# Why lagging traps are undercounted

Defects where a semiconductor meets an oxide can trap electrons. An alternating voltage fills and empties them, which adds a capacitance $C_{it}$. If the voltage alternates too fast, the traps lag, and their response gains a loss part. In this model calculation, the dashed arch shows the response of traps spread evenly in energy, from slow signals at its right end to fast ones at its left.

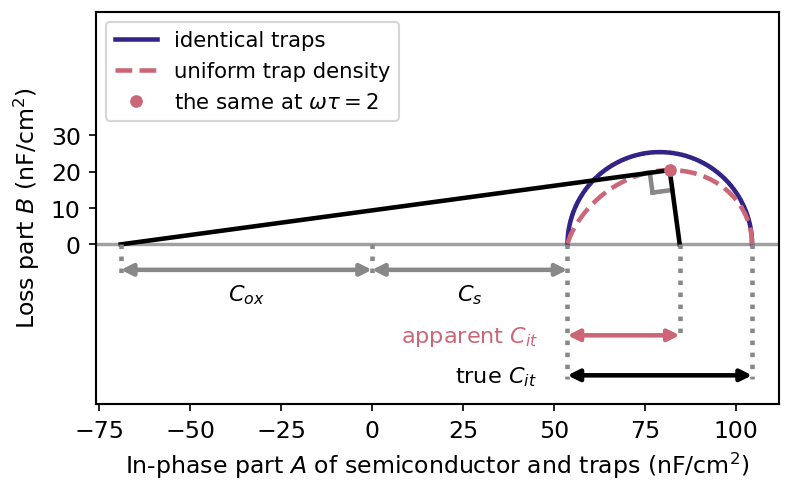

Take the dot, where the angular frequency $\omega$ is $2/\tau$ and $\tau$ is the traps' capture time. A meter reading, corrected for the oxide's capacitance $C_{ox}$, gives the point where the short black line lands. Subtracting the semiconductor's own $C_s$ leaves the apparent $C_{it}$. Compare the two lowest arrows: their ratio is about 0.6, so two-fifths of the trap density is missing.

The right angle shows why there is a shortfall. Imagine a large semicircle whose diameter runs from the left end of the long black line to the right end of the arches. The dot lies inside it, so lines from the dot to those two ends would meet at more than 90°. To make exactly 90°, the short line must land earlier. The same holds all along the dashed arch; the shortfall vanishes only in the slow limit, where the arch meets the large semicircle.